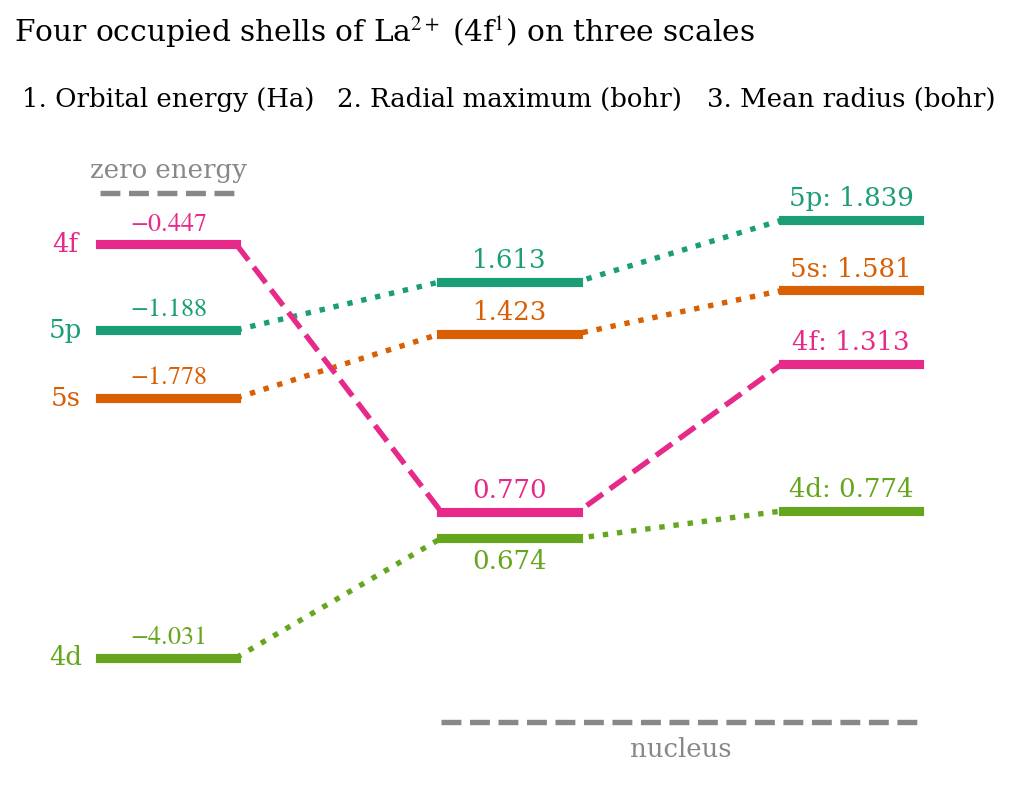

**Core-like valence shell.** An open shell can be outermost in energy yet lie inside more strongly bound shells. The example is La²⁺ in a spherical, scalar-relativistic LDA calculation; in the real ion, 4f¹ is an excited configuration.

*Energy.* The first column ranks the shells by binding, with 4f the easiest to ionize.

*Position of the maximum.* Along the dashed magenta line to the second column, each crossing marks a shell that binds more strongly than 4f but peaks farther out. The two orders are compatible because a level is a small remainder of large terms: the centrifugal energy of 4f alone is 9.33 Ha, so its potential energy must be below $-0.447-9.33\approx-9.78$ Ha.

*Extent.* The third column keeps the radial order but changes the spacing: 4f has left the side of its inner neighbour and now lies closer to a shell with $n=5$. The ratio of mean radius to radial maximum is $1.313/0.770\approx1.7$, while no other shell drawn exceeds 1.15. This is the mark of a long outer tail, through which a compact 4f shell still senses changes in the valence region. The LDA exaggerates the tail: removing the electron's self-interaction shrinks the mean radius to 1.20 bohr.